# Rise time of a spark fed through a resistor

**Conventions.** A source of constant voltage $V_0$ and series resistance $R_0$ feeds a spark of length $d$ in gas at pressure $p$. The loop has no inductance, and no capacitance lies across the spark. $d$ and $p$ stay fixed during the current rise. The spark has voltage $v$, current $i$ and conductance $G=i/v$. The rise time $t_r$ runs from $1/10$ to $9/10$ of the final current. Logarithms are natural.

## Problem 1. The spark law

The spark is a uniform column of fixed cross-section $A$. Electrons of density $n$ and constant mobility $\mu$ carry the current. All Joule heat goes into making new electrons, at a fixed energy $w$ each, and none are lost. The mobility varies as $1/p$. Find the equation for $G$ and its integral.

**Solution.** The conductivity is $\sigma=e\mu n$ and the field is $E=v/d$. The energy balance per volume is

$$w\,\frac{dn}{dt}=\sigma E^2 .$$

Multiply by $e\mu/w$:

$$\frac{d\sigma}{dt}=\frac{a}{p}\,\sigma E^2,\qquad a=\frac{e\,\mu p}{w}.$$

Since $\mu p$ is constant, $a$ does not depend on pressure. Its unit is Pa m²/(V² s). With $G=\sigma A/d$ the cross-section cancels:

$$\frac{dG}{dt}=\frac{a\,v^2}{p\,d^2}\,G. \tag{1}$$

Insert $v=i/G$ and multiply by $G$:

$$G\frac{dG}{dt}=\frac{a\,i^2}{p\,d^2}
\quad\Rightarrow\quad
G^2=G_0^2+\frac{2a}{p\,d^2}\int_0^t i^2\,dt'. \tag{2}$$

$G_0$ is the seed conductance at $t=0$. For $G_0\to0$ the spark resistance takes the Rompe–Weizel form

$$\frac1G=\frac{d}{\sqrt{(2a/p)\int i^2\,dt'}} .$$

The factor 2 under the root belongs to this definition of $a$.

A seed is required: if $G=0$ at some instant, (1) keeps it at zero.

## Problem 2. One equation for the circuit

Connect the source. Use $s=R_0G$, the ratio of source resistance to spark resistance. Find $i(s)$ and the equation for $s$.

**Solution.** The loop resistance is $R_0+1/G=R_0(1+s)/s$. Hence

$$i=\frac{V_0}{R_0}\,\frac{s}{1+s},\qquad v=\frac{i}{G}=\frac{V_0}{1+s}. \tag{3}$$

Put $v$ into (1) and multiply by $R_0$:

$$\frac{ds}{dt}=k\,\frac{s}{(1+s)^2},\qquad k=\frac{a\,V_0^2}{p\,d^2}. \tag{4}$$

The rate $k$ contains no $R_0$. The resistance sets the scale of the current, $V_0/R_0$, and the scale of the conductance, $1/R_0$.

The right side of (4) is positive, so $s$ grows steadily. By (3) the current rises steadily towards $V_0/R_0$.

## Problem 3. The waveform and its delay

Integrate (4) from a seed $s_0=R_0G_0$. What does a change of $R_0$ at fixed $G_0$ do to the normalised waveform $y=iR_0/V_0$?

**Solution.** Separate the variables:

$$k\,dt=\frac{(1+s)^2}{s}\,ds=\left(\frac1s+2+s\right)ds .$$

Therefore

$$k\,t=F(s)-F(s_0),\qquad F(s)=\ln s+2s+\frac{s^2}{2}. \tag{5}$$

The seed enters as an additive constant. Two values of $R_0$ give the same curve $y(t)$, displaced in time.

Take $2s_0\le 1/9$, so that both waveforms start at or below $y=1/10$. Doubling $R_0$ doubles $s_0$ and brings every later level forward by

$$\frac{F(2s_0)-F(s_0)}{k}=\frac1k\left(\ln2+2s_0+\frac32 s_0^2\right).$$

So $R_0$ affects the delay after the seed appears, but not the time between two levels of $y$.

**Check against the spark law.** For $G_0\to0$, (2) requires $s^2=2k\int y^2\,dt$. With $y=s/(1+s)$ and $dt$ from (4), the right side is $\int_0^s2s'\,ds'=s^2$, as required.

## Problem 4. The rise time

Find $t_r$ for a seed with $s_0\le1/9$. How is it divided between the lower and the upper part of the edge?

**Solution.** Invert $y=s/(1+s)$:

$$s=\frac{y}{1-y}.$$

The levels $y=1/10$ and $y=9/10$ correspond to $s=1/9$ and $s=9$. From (5),

$$t_r=\frac{C}{k}=C\,\frac{p\,d^2}{a\,V_0^2},\qquad
C=\ln81+2\left(9-\frac19\right)+\frac12\left(81-\frac1{81}\right). \tag{6}$$

The value is $C=$ 62.67. The rise time is independent of $R_0$.

With the initial mean field $E_0=V_0/d$,

$$t_r=\frac{C\,p}{a\,E_0^2}.$$

At fixed $p$ and $a$, the field alone sets the rise time. At fixed voltage, halving the gap divides $t_r$ by 4.

The half level $y=1/2$ lies at $s=1$. The two parts are

| Part of the edge | Change of $s$ | $k\,\Delta t$ |
|---|---|---|
| $1/10$ to $1/2$ | $1/9$ to 1 | 4.47 |
| $1/2$ to $9/10$ | 1 to 9 | 58.2 |

The upper part takes 92.9 percent of the rise time. The cause is in (3): as the current rises, the spark voltage falls as $1/(1+s)$, and the growth rate of $G$ falls with its square.

For large $s$ the term $s^2/2$ dominates $F$, so $s$ approaches $\sqrt{2kt}$. The missing fraction of the current, $1-y=1/(1+s)$, then decays as $1/\sqrt{2kt}$.

## Problem 5. The steepest point

Find the largest $di/dt$. Compare $t_r$ with the time that a straight ramp of this slope needs between the same levels.

**Solution.** From $y=s/(1+s)$ and (4),

$$\frac{dy}{dt}=\frac{1}{(1+s)^2}\frac{ds}{dt}=k\,\frac{s}{(1+s)^4}=k\,y(1-y)^3. \tag{7}$$

The derivative of $y(1-y)^3$ is $(1-y)^2(1-4y)$. It changes from positive to negative at $y=1/4$, that is, at $s=1/3$. For a seed below this point,

$$\left(\frac{di}{dt}\right)_{\max}=\frac{3^3}{4^4}\,k\,\frac{V_0}{R_0}
=\frac{3^3}{4^4}\,\frac{a\,V_0^3}{p\,d^2R_0}. \tag{8}$$

The peak slope depends on $R_0$, through the current scale.

A ramp of this slope covers the range from $1/10$ to $9/10$ in

$$t_{\rm ramp}=\frac{4}{5}\,\frac{4^4}{3^3}\,\frac1k .$$

The ratio $t_r/t_{\rm ramp}$ is 8.26. An estimate of peak slope from $t_r$ and a straight edge is therefore too small by this factor.

The spark current falls behind the ramp and creeps towards its final value: it reaches $y=9/10$ only at $k\,\Delta t=$ 62.67, the ramp already at 7.59. The figure shows $y$ from (5) for a constant source and $s_0\le1/9$, with time counted from the level $y=1/10$. The ramp starts at the same level with the peak slope (8) and is held at $y=1$ once it gets there.

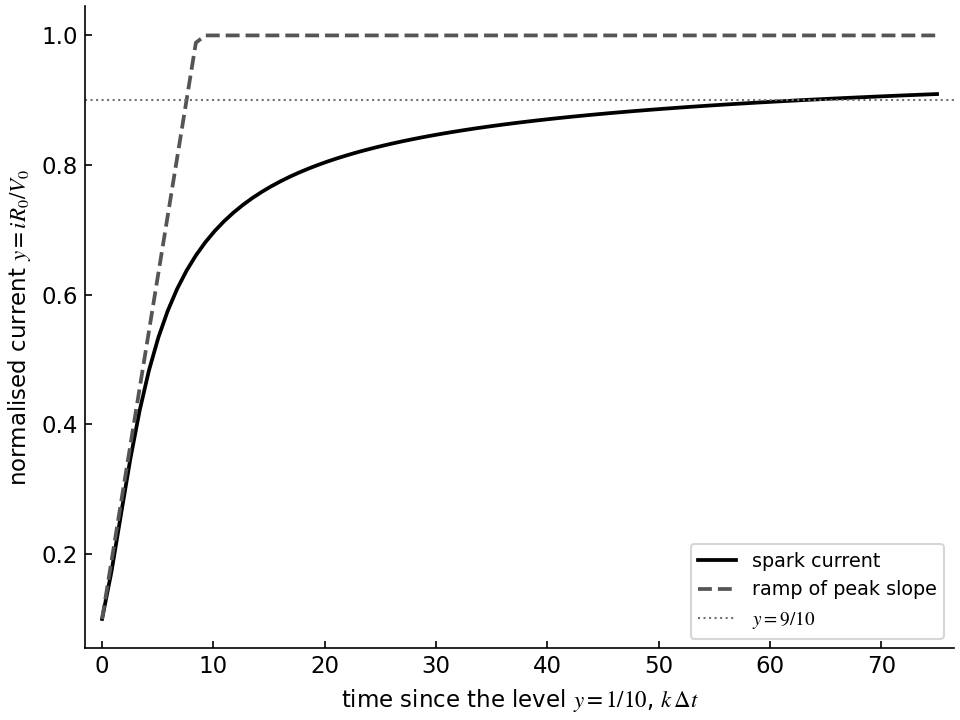

## Problem 6. When the source is a charged capacitor

Replace the constant source by a capacitor $C_s$, charged to $V_0$, in series with $R_0$. Let $V$ be its voltage during the discharge, and take $s_0\to0$. Keep $k$ as defined with the initial voltage $V_0$. Find $V$ as a function of $s$, and the condition for $s$ to reach 9.

**Solution.** Equation (2) holds for any current waveform. The spark heat is

$$\int v\,i\,dt=\int\frac{i^2}{G}\,dt=\frac{p\,d^2}{a}\int dG=\frac{p\,d^2}{a}\,G=\frac{V_0^2}{kR_0}\,s .$$

The heat in the resistor is

$$R_0\int i^2\,dt=\frac{p\,d^2}{2a}\,R_0G^2=\frac{V_0^2}{2kR_0}\,s^2 .$$

Their sum equals the energy lost by the capacitor, $\frac12C_s(V_0^2-V^2)$. Hence

$$\frac{V^2}{V_0^2}=1-\frac{2s+s^2}{k\,R_0C_s}. \tag{9}$$

At $s=9$ the numerator is $99$. The capacitor reaches this point with charge left if

$$k\,R_0C_s>99
\quad\Leftrightarrow\quad
d<d_c=V_0\sqrt{\frac{a\,R_0C_s}{99\,p}} . \tag{10}$$

The equation for $s$ becomes (4) with $k$ replaced by $kV^2/V_0^2$. Let $V_9$ be the voltage at $s=9$. Since $V$ falls from $V_0$ to $V_9$, the time $t_s$ in which $s$ goes from $1/9$ to 9 obeys

$$\frac{C}{k}<t_s<\frac{C}{k}\,\frac{V_0^2}{V_9^2}. \tag{11}$$

The resistance enters here through $R_0C_s$. Independence of $R_0$ belongs to the constant source.

## Problem 7. Air discharge at 8 kV across a shortened gap

A charged electrode approaches a grounded contact of a circuit. Breakdown waits for a first electron, and the gap shortens meanwhile at constant voltage. Compare sparks that start at 2 mm, 1 mm and 0.5 mm.

Data: $V_0=$ 8 kV, $p=$ 100 kPa, $R_0=$ 330 Ω, $C_s=$ 150 pF. The spark constant of the model air is assumed to be $a=$ 10 Pa m²/(V² s), so the times below are the model's.

(a) Find $t_r$ and the peak slope for a constant source.
(b) Double $R_0$. What changes?
(c) Test the constant-source premise for the capacitor.

**Solution.**

**(a)** For the shortest gap,

$$k=\frac{a\,V_0^2}{p\,d^2}$$

is 25.6 ns⁻¹. Equations (6) and (8) give

| Gap (mm) | $V_0/d$ (kV/mm) | $t_r$ (ns) | Peak $di/dt$ (A/ns) |
|---|---|---|---|
| 2 | 4 | 39.2 | 4.09 |
| 1 | 8 | 9.79 | 16.4 |
| 0.5 | 16 | 2.45 | 65.5 |

The final current $V_0/R_0$ is 24.2 A in all three rows. Shortening the gap from the first row to the last divides the rise time by 16 and multiplies the peak slope by the same factor. The voltage alone therefore does not fix the edge of the discharge current.

**(b)** The rise times stay as they are. The final current and the peak slope are halved. At a fixed seed conductance, the edge comes earlier by the shift found in Problem 3.

**(c)** The limiting gap from (10) is $d_c=$ 1.79 mm.

- At 2 mm the gap exceeds $d_c$. The capacitor cannot bring $s$ to 9, and the first row of the table requires a source that holds its voltage.
- At 1 mm, (9) gives $V_9/V_0=$ 0.829.
- At 0.5 mm, (9) gives $V_9/V_0=$ 0.960. The bounds (11) are 2.45 ns and 2.66 ns. Integration of $ds/dt$ with the falling voltage gives $t_s=$ 2.54 ns.

The shortened gap has the fastest edge of the three and also the smallest voltage sag at $s=9$. Both follow from $k\propto1/d^2$: a larger $k$ shortens the rise and reduces the energy taken from the capacitor by the time $s$ reaches 9.

For the shortened gap, the constant-source result is

$$t_r=C\,\frac{p\,d^2}{a\,V_0^2},$$

which equals 2.45 ns for the assumed $a$, whatever the value of $R_0$.